# Electron current across a heated mesh edge in a GaAs power amplifier finger

## Problem

A drift-diffusion model of one finger of a GaAs power amplifier contains a mesh edge of length $h$ = 500 nm in an n-type layer. The edge runs from node $i$ at $x=0$ to node $i+1$ at $x=h$. The electron current density, counted as conventional current along $+x$, is

$$J=\mu\left[k\,\frac{d(nT)}{dx}-q\,n\,\frac{d\psi}{dx}\right].\tag{1}$$

Here $n$ is the electron density, $\psi$ the electrostatic potential, $T$ the lattice temperature, which the electrons share, $k$ the Boltzmann constant and $q>0$ the elementary charge. The premises are:

1. The flow is steady and one-dimensional, without generation or recombination, so the continuity equation makes $J$ constant along the edge.
2. Both $\psi$ and $T>0$ are linear in $x$ between the nodes.
3. The mobility is constant, with the assumed value $\mu$ = 4000 cm²/(V s). The numerical results are therefore those of this model.

The nodal data are:

| Quantity | Node $i$ | Node $i+1$ |
|---|---|---|
| $T$ (K) | 400 | 440 |
| $n$ (cm⁻³) | 10¹⁶ | 2 × 10¹⁶ |

For any quantity $f$, write $\delta f=f_{i+1}-f_i$ and $\bar f=(f_i+f_{i+1})/2$. The potential step is $\delta\psi$ = 60 mV. The current is uniform over a cross-section of 2 µm by 30 µm.

(a) Express $J$ through the nodal values.

(b) Evaluate $J$ and the current through the cross-section.

(c) Find the density at the midpoint of the edge, and split $J$ there into diffusion, thermal diffusion and drift.

(d) Find the potential step at which the current vanishes for the same nodal densities and temperatures.

(e) Find the errors of two simplified fluxes: one that uses $\bar T$ as the edge temperature, and one that treats the whole edge as isothermal at $\bar T$.

## Answer

**(a)** With the Bernoulli function $B(s)=s/(e^s-1)$, $B(0)=1$,

$$J=\frac{\mu kT_m}{h}\left[B(s)\,n_{i+1}-B(-s)\,n_i\right],\tag{2}$$

$$T_m=\frac{\delta T}{\ln(T_{i+1}/T_i)},\qquad s=\frac{q\,\delta\psi/k-\delta T}{T_m}.\tag{3}$$

Under premises 1 to 3 this holds for any edge length. For $\delta T=0$ the logarithmic mean $T_m$ takes its limit $T_i$, and (2) becomes the isothermal Scharfetter–Gummel flux.

**(b)** $J$ = −5.33 kA/cm², and the current is −3.20 mA.

**(c)** The midpoint density is 1.32 × 10¹⁶ cm⁻³. Diffusion carries 4.27 kA/cm², thermal diffusion 0.59 kA/cm² and drift -10.19 kA/cm².

**(d)** The current vanishes at $\delta\psi_0$ = 28.5 mV.

**(e)** Using $\bar T$ for $T_m$ lowers $|J|$ by 0.054 %, an error of second order in $h$. The isothermal flux raises $|J|$ by 10.3 %, and its error persists as $h\to0$.

## Solution

### (a) Derivation of the flux

By premise 2, $dT/dx=\delta T/h$ and $d\psi/dx=\delta\psi/h$. Expanding the derivative of the product in (1) gives

$$J=\mu k\left[T\,\frac{dn}{dx}-\frac{W}{h}\,n\right],\qquad W=\frac{q\,\delta\psi}{k}-\delta T.\tag{4}$$

The constant $W$ has the unit of temperature. The variable coefficient $T(x)=T_i+\delta T\,x/h$ is removed by a change of coordinate. Since

$$\int_0^h\frac{dx}{T(x)}=\frac{h}{\delta T}\ln\frac{T_{i+1}}{T_i}=\frac{h}{T_m},$$

the dimensionless coordinate

$$\xi(x)=\frac{T_m}{h}\int_0^x\frac{dx'}{T(x')}=\frac{\ln[T(x)/T_i]}{\ln(T_{i+1}/T_i)}\tag{5}$$

rises from 0 at node $i$ to 1 at node $i+1$. It satisfies $T\,d/dx=(T_m/h)\,d/d\xi$, so (4) becomes an equation with constant coefficients:

$$\frac{dn}{d\xi}-s\,n=\frac{J}{G},\qquad G=\frac{\mu kT_m}{h},\qquad s=\frac{W}{T_m}.$$

Multiply by $e^{-s\xi}$ and integrate from 0 to $\xi$, with $J$ constant by premise 1:

$$n(\xi)\,e^{-s\xi}-n_i=\frac{J}{G}\,\frac{1-e^{-s\xi}}{s}.\tag{6}$$

At $\xi=1$ this gives

$$\frac{J}{G}=\frac{s\,e^{-s}}{1-e^{-s}}\,n_{i+1}-\frac{s}{1-e^{-s}}\,n_i.$$

The first coefficient is $B(s)$ and the second is $B(-s)$, which proves (2). The case $s=0$ follows as a limit.

The identity $B(-s)=B(s)+s$ turns the flux into $J/G=B(s)\,\delta n-s\,n_i$. Inserting this in (6) gives the density along the edge:

$$n(\xi)=n_i+\delta n\,\frac{e^{s\xi}-1}{e^s-1}.\tag{7}$$

The fraction rises monotonically from 0 to 1 for either sign of $s$, so the density stays between its nodal values.

### (b) Current

The temperature step is $\delta T$ = 40 K and $\ln(T_{i+1}/T_i)$ = 0.09531, so $T_m$ = 419.68 K. The potential step corresponds to $q\,\delta\psi/k$ = 696.3 K. Hence $W$ = 656.3 K and $s$ = 1.564.

The weights are $B(s)$ = 0.4141 and $B(-s)$ = 1.978, and the bracket in (2) equals −1.150 × 10¹⁶ cm⁻³.

The prefactor has the unit cm²/(V s) × J/cm = A cm, and its value is $G$ = 4.635 × 10⁻¹³ A cm. Therefore

$J$ = (4.635 × 10⁻¹³ A cm) × (−1.150 × 10¹⁶ cm⁻³) = −5.329 kA/cm².

Multiplying by the area of 6.0 × 10⁻⁷ cm² gives a current of −3.20 mA. The negative sign means that electrons move along $+x$, toward the hotter node at the higher potential.

### (c) Midpoint

At $x=h/2$ the temperature is $\bar T$ = 420 K. Equation (5) gives $\xi_c$ = 0.5119, and (7) gives $n_c$ = 1.325 × 10¹⁶ cm⁻³.

Differentiating (7) gives $dn/d\xi=\delta n\,B(s)\,e^{s\xi}$. The three terms of (1) at the midpoint are then:

| Term | Expression | Value (kA/cm²) |
|---|---|---|
| Diffusion, $\mu kT\,dn/dx$ | $G\,\delta n\,B(s)\,e^{s\xi_c}$ | 4.274 |
| Thermal diffusion, $\mu kn\,dT/dx$ | $\mu k\,n_c\,\delta T/h$ | 0.585 |
| Drift, $-q\mu n\,d\psi/dx$ | $-q\mu\,n_c\,\delta\psi/h$ | -10.188 |
| Sum | $J$ | -5.329 |

The sum reproduces the result of (b). Both diffusion terms push electrons toward node $i$, which is cooler and has the lower density, and so they oppose the drift.

### (d) Zero current

Since $B(-s)/B(s)=e^s$, the flux (2) vanishes when $n_{i+1}/n_i=e^s$. Solving (3) for the potential step gives

$$\delta\psi_0=\frac{k}{q}\left[T_m\ln\frac{n_{i+1}}{n_i}+\delta T\right].\tag{8}$$

The density ratio contributes 25.07 mV and the temperature step 3.45 mV, so $\delta\psi_0$ = 28.51 mV.

### (e) Simplified fluxes

Let $F(\theta,W)$ be the flux (2) with an edge temperature $\theta$ in place of $T_m$, both in the prefactor and in $s$. With $B(\pm s)=(s/2)\coth(s/2)\mp s/2$,

$$F(\theta,W)=\frac{\mu k}{h}\left[\frac{W}{2}\coth z\;\delta n-W\,\bar n\right],\qquad z=\frac{W}{2\theta}.\tag{9}$$

The flux of (a) is $J=F(T_m,W)$. The arithmetic-mean flux is $J_1=F(\bar T,W)$. The isothermal flux also drops $\delta T$ from $W$, so $J_2=F(\bar T,q\,\delta\psi/k)$. Their values are:

| Flux | At the given $\delta\psi$ (A/cm²) | At $\delta\psi_0$ (A/cm²) |
|---|---|---|
| $J$ | -5329.3 | 0 |
| $J_1$ | -5326.4 | 3.4 |
| $J_2$ | -5879.9 | -605.8 |

At the given step, $|J_1|$ is too small by 0.054 % and $|J_2|$ is too large by 10.3 %. At $\delta\psi_0$ both produce a spurious current.

**Error of the arithmetic mean.** Differentiating (9) gives

$$\frac{\partial F}{\partial\theta}=\frac{\mu k\,\delta n}{h}\left(\frac{z}{\sinh z}\right)^2.$$

With $\varepsilon=\delta T/(2\bar T)$, the logarithmic mean is

$$T_m=\bar T\,\frac{\varepsilon}{\operatorname{artanh}\varepsilon}=\bar T-\frac{\delta T^2}{12\,\bar T}+O(\delta T^4),$$

and $T_m\le\bar T$ because $|\operatorname{artanh}\varepsilon|\ge|\varepsilon|$. Since $|z/\sinh z|\le1$, the mean value theorem gives

$$|J_1-J|\le\frac{\mu k\,|\delta n|}{h}\,(\bar T-T_m).\tag{10}$$

Here $\bar T-T_m$ = 0.318 K, so the bound is 3.51 A/cm², and both entries for $J_1$ obey it. When the edge is shortened at fixed gradients, $\delta n/h$ stays constant and $\delta T^2$ scales as $h^2$. The bound therefore falls as $h^2$.

**Error of the isothermal flux.** In the same limit $z\to0$ and $(W/2)\coth z\to T$, so (9) tends to

$$\mu k\left[T\,\frac{dn}{dx}-\frac{W}{h}\,n\right].$$

For $J$ and $J_1$, $W/h=(q/k)\,d\psi/dx-dT/dx$, and the limit is the current law (1). For $J_2$ the term $dT/dx$ is missing from $W/h$, so

$$\lim_{h\to0}\,(J_2-J)=-\mu k\,n\,\frac{dT}{dx}.$$

The isothermal flux thus converges to a current law without the thermal diffusion term, and refining the mesh does not remove its error where the temperature gradient is nonzero.

Compared with the error of the arithmetic-mean flux, which falls nearly as $h^2$, that of the isothermal flux hardly changes as the edge is shortened. The plot shows both against $h$, with $n_i$, $T_i$ and the gradients $\delta n/h$, $\delta T/h$ and $\delta\psi/h$ held at their given values. At $h$ = 500 nm the errors are $|J_1-J|$ = 2.9 A/cm² and $|J_2-J|$ = 551 A/cm², and on shorter edges the latter levels off at $\mu k n_i\,dT/dx$ = 442 A/cm².

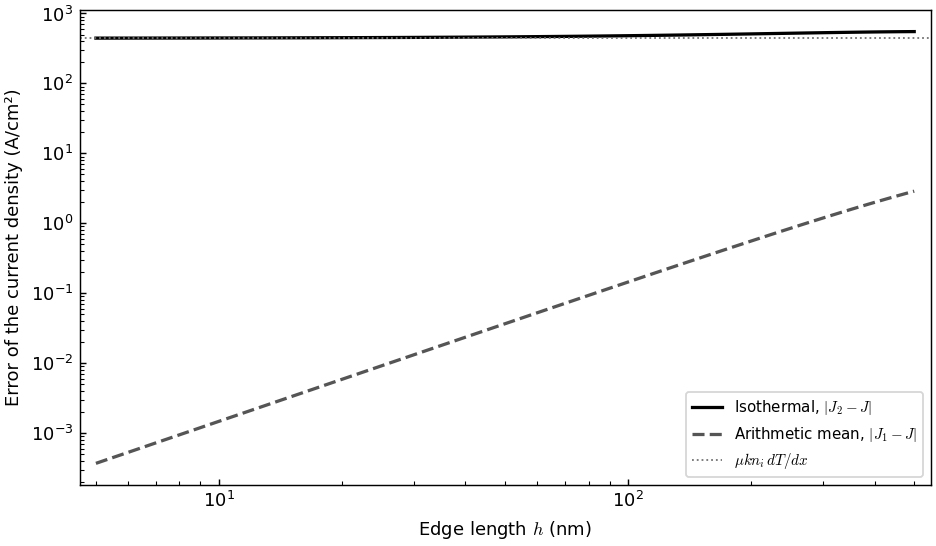

